# Suppression of wafer bow by an integral support ring

A thinned disc of radius $a$ and thickness $h$ is joined to a narrow rim of width $b$ and height $H$. Both are of the same material, with Poisson ratio $\nu$, and they have coincident midplanes. In small deflection, the bow caused by a uniform residual moment in the disc is reduced, relative to that of the same disc without a rim, by the factor

$$S=1+(1-\nu)\,\frac{b}{a}\left(\frac{H}{h}\right)^{3}.\tag{1}$$

### 1. On "disc" and "rim": coordinates and signs

Take cylindrical coordinates $(r,\varphi,z)$, with $z=0$ on the common midplane and $z$ pointing up. The disc fills $0\le r\le a$, $|z|\le h/2$. The rim fills $a\le r\le c$, $|z|\le H/2$, where $c=a+b$. Thus $a$ is the inner radius of the rim and $c$ is the radius of the whole wafer. For $H>h$ the rim stands out by $(H-h)/2$ on each face.

A point of the midplane moves outward by $u(r)$ and upward by $w(r)$. A prime means $d/dr$, and $\theta=w'$ is the slope. The values of $u$ and $\theta$ at the joint are $u_a$ and $\theta_a$. Tensile stress is positive. The bow is defined as

$$\delta=w(a)-w(0),$$

so it is positive when the upper face is concave.

### 2. On the premises behind the statement

Equation (1) holds under six premises.

1. **Material.** Disc and rim form one homogeneous, isotropic, linearly elastic solid with Young's modulus $E$ and $0\le\nu<1/2$.
2. **Small deflection.** The deformation is axisymmetric, the strains are linear in the displacements, and equilibrium is imposed on the undeformed shape.
3. **Disc.** The disc is a Kirchhoff plate with $h\ll a$. Its normals stay straight and normal to the midplane, and the stress $\sigma_z$ is set to zero.
4. **Rim.** The rim is a slender ring with $b\ll a$ and $H\ll a$. Each circular fibre is in uniaxial hoop stress and is assigned the radius $a$. Its hoop strain follows from a translation and a rotation of the cross-section as a whole.
5. **Joint.** The rim section shares the radial displacement $u_a$ and the rotation $\theta_a$ of the disc's edge. The joint has no compliance of its own.
6. **Load.** The disc holds an equibiaxial residual stress $\sigma_0(z)$ that is independent of $r$ and $\varphi$. The rim holds none. No external load acts, weight and support forces included.

### 3. On "small deflection": the strains

A radial element $dr$ of the midplane acquires the length $\sqrt{(1+u')^2+\theta^2}\,dr$. Its strain is therefore $u'+\theta^2/2$ to second order, and premise 2 drops the term $\theta^2/2$.

A normal to the midplane tilts with the slope, and where $\theta>0$ its upper end moves toward the axis. The point at height $z$ thus moves radially by $u-z\theta$. The radial strain is the derivative of this displacement. The hoop strain is the relative change in length of a circle whose radius goes from $r$ to $r+u-z\theta$. Hence

$$\varepsilon_r=u'-z\theta',\qquad \varepsilon_\varphi=\frac{u-z\theta}{r}.\tag{2}$$

The hoop strain contains the slope itself. A rotation of the cross-section therefore strains a circular body even when the rotation does not vary with $r$, and this is the strain by which the rim resists bow.

### 4. On "uniform residual moment": what the load is

The residual stress $\sigma_0(z)$ is the stress that the disc would carry if it were held flat and unstretched. Adding it to Hooke's law for plane stress gives

$$\sigma_r=\frac{E(\varepsilon_r+\nu\varepsilon_\varphi)}{1-\nu^2}+\sigma_0,\qquad \sigma_\varphi=\frac{E(\varepsilon_\varphi+\nu\varepsilon_r)}{1-\nu^2}+\sigma_0.\tag{3}$$

Its resultant force and its moment about the midplane, both per unit length, are

$$N_0=\int_{-h/2}^{h/2}\sigma_0\,dz,\qquad M_0=\int_{-h/2}^{h/2}\sigma_0\,z\,dz.$$

"Uniform" means that $M_0$ is the same at every point and in every direction of the plane, which premise 6 ensures. For a constant stress $\sigma_s$ in a layer of depth $t$ just below the upper face, the integrals run from $h/2-t$ to $h/2$ and give

$$N_0=\sigma_s t,\qquad M_0=\tfrac12\,\sigma_s t\,(h-t).\tag{4}$$

Define the bending moments per unit length as $M_r=-\int\sigma_r z\,dz$ and $M_\varphi=-\int\sigma_\varphi z\,dz$. The minus sign makes a positive curvature contribute a positive moment. Insert (2) in (3) and use $\int z\,dz=0$ and $\int z^2dz=h^3/12$:

$$M_r=D\left(\theta'+\nu\frac{\theta}{r}\right)-M_0,\qquad M_\varphi=D\left(\frac{\theta}{r}+\nu\theta'\right)-M_0,\tag{5}$$

where $D=Eh^3/[12(1-\nu^2)]$ is the flexural rigidity of the disc.

### 5. On the rim: rotating its section bends it

By premises 4 and 5, a rim fibre at height $z$ has the hoop strain $(u_a-z\theta_a)/a$ and a stress $E$ times as large. Its energy per unit volume is half the product of the two. Multiplying by the circumference $2\pi a$ and integrating over the section gives

$$U_{\rm rim}=2\pi ab\int_{-H/2}^{H/2}\frac E2\left(\frac{u_a-z\theta_a}{a}\right)^2dz=\pi a\left(k_s u_a^2+k\,\theta_a^2\right),\tag{6}$$

$$k_s=\frac{EbH}{a^2},\qquad k=\frac{EI}{a^2},\qquad I=\frac{bH^3}{12}.\tag{7}$$

Per unit length of circumference the rotation stores $k\theta_a^2/2$. Thus $k$ is the couple per unit length needed to turn the section through unit angle.

The section enters through its bending moment of area $I$, and its torsion constant does not appear. Every plane through the axis is a mirror plane of the deformation, so such a plane carries no shear stress and hence no torque. A positive rotation shortens the upper fibres and lengthens the lower ones, which is bending about the radial axis of the section.

Statics gives the same $k$. Let a couple $m$ per unit length act about the local tangent, and cut the ring along a diameter. On one half, the components of these couples along that diameter add up to $\int_0^\pi ma\sin\varphi\,d\varphi=2ma$. They are balanced by the two cut faces, each carrying the moment $-b\int\sigma_\varphi z\,dz=EI\theta_a/a$. Therefore $m=EI\theta_a/a^2=k\theta_a$.

### 6. On "coincident midplanes": why stretching separates

Measured from the flat, unstretched state, the energy per unit volume of the disc is

$$W=\frac{E\left(\varepsilon_r^2+2\nu\varepsilon_r\varepsilon_\varphi+\varepsilon_\varphi^2\right)}{2(1-\nu^2)}+\sigma_0\,(\varepsilon_r+\varepsilon_\varphi),$$

since its derivatives with respect to the two strains are the stresses (3). Insert (2) and integrate through the thickness. Each product of a term in $u$ with a term in $\theta$ carries one power of $z$ and integrates to zero. With (6) added, the total energy is a sum $U_s[u]+U_b[\theta]$, whose bending part is

$$U_b=2\pi\int_0^a\left[\frac D2\left(\theta'^2+2\nu\frac{\theta\theta'}{r}+\frac{\theta^2}{r^2}\right)-M_0\left(\theta'+\frac\theta r\right)\right]r\,dr+\pi ak\,\theta_a^2.\tag{8}$$

The stretching part $U_s$ has the same form, with $\theta$, $D$, $M_0$ and $k$ replaced by $u$, $C=Eh/(1-\nu^2)$, $-N_0$ and $k_s$. The two parts share no unknown and can be minimised separately, so $N_0$ does not affect the bow.

The coincidence of the midplanes was used in the limits of the integral in (6). If the centre of the rim stood at a height $e$, the limits would be $e\pm H/2$ and the result would be

$$U_{\rm rim}=\frac{\pi EbH}{a}\left[(u_a-e\theta_a)^2+\frac{H^2}{12}\theta_a^2\right].$$

The cross term in $u_a\theta_a$ would then couple bending to stretching. It vanishes for $e=0$, the case to which (1) refers.

### 7. On "joined": the edge condition

With no external load, the equilibrium state makes the elastic energy stationary. Vary $\theta$ by a small function $\eta(r)$ with $\eta(0)=0$, which keeps the surface smooth at the centre. By (5), the first variation of (8) is

$$\Delta U_b=2\pi\int_0^a\left(rM_r\,\eta'+M_\varphi\,\eta\right)dr+2\pi ak\,\theta_a\,\eta(a).$$

Integration of the first term by parts turns this into

$$\Delta U_b=2\pi\int_0^a\left[M_\varphi-(rM_r)'\right]\eta\,dr+2\pi a\left[M_r(a)+k\theta_a\right]\eta(a).$$

Since $\eta$ is arbitrary both inside the disc and at its edge, each bracket vanishes:

$$(rM_r)'=M_\varphi,\qquad M_r(a)=-k\,\theta_a.\tag{9}$$

The second equation says that the rim acts on the disc as a rotational spring, with a moment opposed to the edge slope. The value $k=0$ describes a free edge, and $k\to\infty$ describes an edge held at zero slope.

The stationary state is the minimum of $U_b$ and is unique. The quadratic form in (8) equals $(\theta'+\nu\theta/r)^2+(1-\nu^2)\theta^2/r^2$, which is positive for any nonzero $\theta$, and the spring term is not negative.

### 8. On "bow": the shape and its amplitude

Insert (5) in the first of equations (9). The constant $M_0$ cancels between the two sides, as do the terms in $\nu$, leaving

$$D\left(r\theta''+\theta'-\frac\theta r\right)=Dr\,\frac{d}{dr}\left[\frac{(r\theta)'}{r}\right]=0.$$

Two integrations give

$$\theta=\kappa r+\frac Br,\tag{10}$$

with constants $\kappa$ and $B$. The slope vanishes at the centre, so $B=0$. Then $w-w(0)=\kappa r^2/2$, and the radial and hoop curvatures $\theta'$ and $\theta/r$ both equal $\kappa$. The shape is the same for every rim stiffness, so a single factor describes the effect of the rim at all radii.

Equation (5) now gives $M_r=M_\varphi=D(1+\nu)\kappa-M_0$. With $\theta_a=\kappa a$, the edge condition becomes $D(1+\nu)\kappa-M_0=-ka\kappa$, whence

$$\kappa=\frac{M_0}{D(1+\nu)+ka},\qquad \delta=\frac{\kappa a^2}{2}.\tag{11}$$

The two stiffnesses add because disc and rim turn through the same edge angle. Written out, they are

$$D(1+\nu)=\frac{Eh^3}{12(1-\nu)},\qquad ka=\frac{EbH^3}{12a}.\tag{12}$$

Setting $k=0$ gives the disc without a rim:

$$\kappa_0=\frac{12(1-\nu)M_0}{Eh^3},\qquad \delta_0=\frac{6(1-\nu)M_0a^2}{Eh^3}.\tag{13}$$

A tensile layer on the upper face has $M_0>0$ and makes that face concave. Dividing (13) by (11) and using (12),

$$S=\frac{\delta_0}{\delta}=1+\frac{ka}{D(1+\nu)}=1+(1-\nu)\,\frac ba\left(\frac Hh\right)^3,$$

which is (1). The load $M_0$ cancels because the problem is linear, and $E$ cancels because disc and rim share one material.

The bow may also be measured out to the radius $c$. The rim section adds a rise $b\theta_a$, so $w(c)-w(0)=\delta\,(1+2\beta)$, with $\beta=b/a$. A wafer of thickness $h$ and moment $M_0$ all the way to $c$ has the bow $\delta_0(1+\beta)^2$. The ratio of the second bow to the first is $S\,[1+\beta^2/(1+2\beta)]$, so the two definitions of the reduction agree to first order in $\beta$.

### 9. On the factor: where each piece comes from

At curvature $\kappa$ the bending strain at height $z$ is $-\kappa z$ in the disc. It is also $-\kappa z$ in the rim, since $\theta_a/a=\kappa$. The disc has this strain in two directions, and its quadratic energy density is $E\kappa^2z^2/(1-\nu)$. The rim has it along the hoop and is free to contract sideways, so its density is $E\kappa^2z^2/2$. The ratio of the two quadratic energies is therefore a product of three ratios:

$$S-1=\frac{2\pi ab}{\pi a^2}\cdot\frac{1-\nu}{2}\cdot\frac{H^3/12}{h^3/12}.$$

The first compares the plan areas, the second compares uniaxial with biaxial stiffness, and the third compares the integrals of $z^2$ over the two heights. The 2 of the area ratio cancels the 2 of the stiffness ratio.

Doubling the width at fixed $a$ doubles $S-1$, whereas doubling the height multiplies it by eight. Solving (1) for the height that gives a prescribed factor yields

$$H=h\left[\frac{S-1}{(1-\nu)\beta}\right]^{1/3}.$$

### 10. On "reduced": what stays in the wafer

Since $D(1+\nu)\kappa=M_0/S$, the moments in the disc are

$$M_r=M_\varphi=-M_0\left(1-\frac1S\right).$$

The disc relaxes the fraction $1/S$ of its residual moment by curving, and the rim holds the rest. Cutting the rim off at $r=a$ sets $k=0$ and releases that remainder, so the bow of the disc grows by the factor $S$.

The stretching problem is solved by the replacements listed in comment 6. The midplane displacement is $u=\varepsilon r$, and the disc carries a uniform membrane force $N$ per unit length:

$$\varepsilon=-\frac{(1-\nu)N_0}{EhS_s},\qquad N=N_0\left(1-\frac1{S_s}\right),\qquad S_s=1+(1-\nu)\beta\,\frac Hh.\tag{14}$$

The height ratio enters $S_s$ in the first power. For $H>h$ the rim therefore suppresses curvature by a larger factor than it suppresses in-plane strain.

### 11. On "small": the terms that were dropped

The solution gives two measures of the term $\theta^2/2$ omitted in comment 3. First, this strain reaches $\kappa^2a^2/2$ at the edge of the disc, while the retained bending strain at the faces has magnitude $|\kappa|h/2$. Second, it would combine with the membrane force to add the energy $N\theta^2/2$ per unit area, or $\pi N\kappa^2a^4/4$ over the disc. By (8), the rim does not resist a change of shape at fixed edge slope, so this energy is compared with the quadratic bending energy of the disc alone, $\pi a^2D(1+\nu)\kappa^2$. The two ratios of omitted to retained terms are

$$\rho_1=\frac{2|\delta|}{h},\qquad \rho_2=\frac{|N|a^2}{4D(1+\nu)}.\tag{15}$$

Premise 2 requires both to be small compared with one. Because (1) compares two states, this applies also to the disc without a rim, for which $\rho_1=2|\delta_0|/h$ and $\rho_2=0$.

### 12. On "narrow": a rim of finite width

Replace premise 4 by the premise that the rim is an annular Kirchhoff plate of thickness $H$, with rigidity $D_H=EH^3/[12(1-\nu^2)]$. The variation of comment 7 then extends over both regions. It gives the same differential equation in the rim, continuity of $M_r$ at $r=a$, and $M_r(c)=0$ at the free outer edge.

The rim does not contain the centre, so both terms of (10) are allowed. The combination that satisfies $M_r(c)=0$ has one free amplitude $A$:

$$\theta=A\left(r+\frac{1+\nu}{1-\nu}\,\frac{c^2}{r}\right),\qquad M_r=D_H(1+\nu)A\left(1-\frac{c^2}{r^2}\right).$$

The spring constant that the disc feels is $k_A=-M_r(a)/\theta(a)$, in which $A$ cancels:

$$k_A=\frac{EH^3}{12a}\,g,\qquad g=\frac{c^2-a^2}{(1-\nu)a^2+(1+\nu)c^2}=\frac{\beta(2+\beta)}{2+(1+\nu)\beta(2+\beta)}.$$

This is (7) with $g$ in place of $\beta$, so the steps of comment 8 give

$$S_A=1+(1-\nu)\,g\left(\frac Hh\right)^3.\tag{16}$$

The rim terms of the two models stand in the ratio

$$\frac{S-1}{S_A-1}=\frac\beta g=1+\beta\left(1+\nu-\frac1{2+\beta}\right).\tag{17}$$

For $\beta>0$ the fraction $1/(2+\beta)$ lies between $0$ and $1/2$. The rim term of (1) thus exceeds that of the annular plate by a relative amount between $(\tfrac12+\nu)\beta$ and $(1+\nu)\beta$, whatever the value of $H/h$. The two agree as $\beta\to0$. Narrowness is a condition on $b/a$, and it does not require $S-1$ to be small.

### 13. On "in the disc": a rim with a moment of its own

For $H=h$ the wafer has uniform thickness, yet (1) gives $S>1$. The reason is premise 6: the outer band is unloaded and restrains the loaded centre.

Let the annular rim of comment 12 now hold its own uniform residual moment $M_R$. Detached from the disc, it would take the curvature $\kappa_R=12(1-\nu)M_R/(EH^3)$, because $\theta=\kappa_Rr$ makes both of its bending moments vanish. By linearity it resists departures from this state, and the edge condition becomes $M_r(a)=-k_A(\theta_a-\kappa_Ra)$. Since $k_Aa\kappa_R=(1-\nu)gM_R$, the disc takes the curvature

$$\kappa=\frac{\kappa_0}{S_A}\left[1+(1-\nu)\,g\,\frac{M_R}{M_0}\right].\tag{18}$$

For $H=h$ and $M_R=M_0$ the bracket equals $S_A$, and the curvature $\kappa_0$ of a uniformly loaded wafer is recovered. If the stressed layer of (4) also covers the upper face of the rim, then $M_R/M_0=(H-t)/(h-t)$. The bracket then exceeds one, and the bow is larger than with an unloaded rim.

### 14. On "thinned": bow against remaining thickness

Return to the six premises, and let the moment come from a surface layer in the limit $t\to0$ at fixed $N_0$, so that $M_0=N_0h/2$. By (13), the bow without a rim then grows as $1/h^2$ on thinning. With the rim, (11) and (12) give

$$\delta=\frac{3(1-\nu)N_0a^2}{E}\,\frac{h}{h^3+h_*^3},\qquad h_*=H\left[(1-\nu)\beta\right]^{1/3}.\tag{19}$$

Here $S=1+(h_*/h)^3$, so $h_*$ is the thickness at which disc and rim are equally stiff. The derivative of the last fraction in $\delta$ with respect to $h$ is $(h_*^3-2h^3)/(h^3+h_*^3)^2$. The magnitude of the bow therefore peaks at $h=2^{-1/3}h_*$, where $S=3$. Below that thickness, and within premise 2, further thinning lowers the bow: the lever arm $h/2$ of the layer keeps shrinking while the rim's stiffness stays fixed.

### 15. Numerical illustration

A glass wafer of diameter 100 mm is thinned to $h=$ 100 µm inside a rim of width $b=$ 2 mm and height $H=$ 500 µm, with coincident midplanes. The disc radius is $a=$ 48 mm, so $\beta=$ 0.0417 and $H/h=$ 5.0.

The glass is a model solid with the assumed values $E=$ 70 GPa and $\nu=$ 0.2. The load is an assumed tensile stress $\sigma_s=$ 10 MPa in a layer of assumed depth $t=$ 100 nm at the upper face of the disc. All results below belong to this model.

Equation (4) gives $N_0=$ 1 N/m and a moment per unit length $M_0=$ 5.00 × 10⁻⁵ N. The stiffnesses (12) are $D(1+\nu)=$ 0.00729 N m for the disc and $ka=$ 0.0304 N m for the rim. Their ratio is $S-1=$ 4.17, so the reduction factor is $S=$ **5.17**. Equations (11), (13) and (15) give the two states.

| Quantity | Without rim | With rim |
|---|---|---|
| Curvature (1/m) | 0.00685 | 0.00133 |
| Bow over the disc (µm) | 7.89 | 1.53 |
| Strain ratio $\rho_1$ | 0.158 | 0.0305 |

The rim holds 80.6 % of the residual moment. From (14), $S_s=$ 1.17 and $N=$ 0.143 N/m, which gives $\rho_2=$ 0.011. The thin-layer peak of (19) lies at $h=$ 128 µm, so this wafer is on the thin side of it.

The bow with the rim passes through a broad maximum on thinning, while the bow without it keeps rising as $1/h^2$, so the gap between the two curves, which is the factor $S$ on the logarithmic scale, widens steadily. The curves are (11) and (13) against $h$, with $a$, $b$, $H$, the material and the stressed layer held at the values above. Both are small-deflection results, and the one without a rim becomes unreliable at the thin end, where its $\rho_1$ is no longer small.

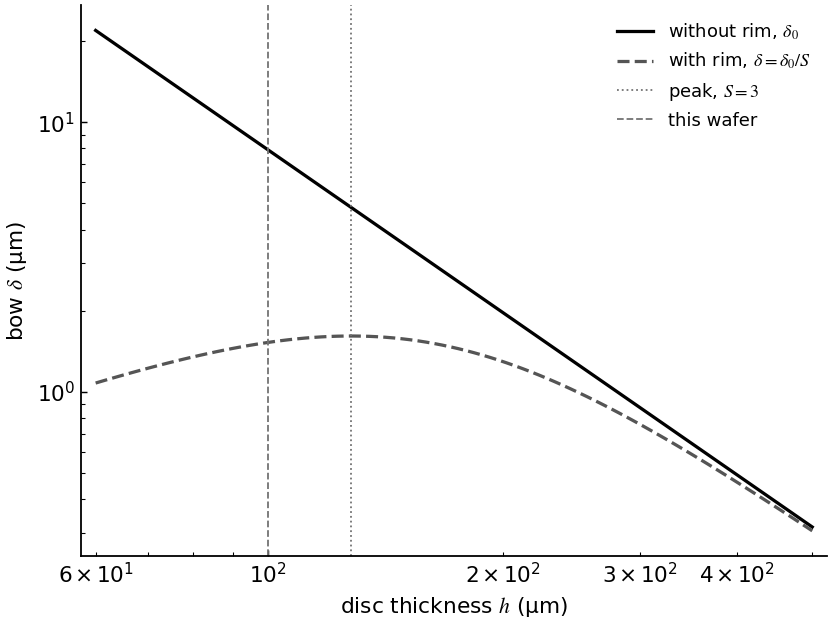

Treating the rim as an annular plate gives $g=$ 0.0405 and $S_A=$ 5.05. The rim term of (1) is larger than that of (16) by 2.96 %, as (17) requires. If the stressed layer also covered the top of the rim, (18) would multiply the bow of the annular model by 1.16.

With the stress confined to the disc, the narrow rim lowers the bow from 7.89 µm to 1.53 µm.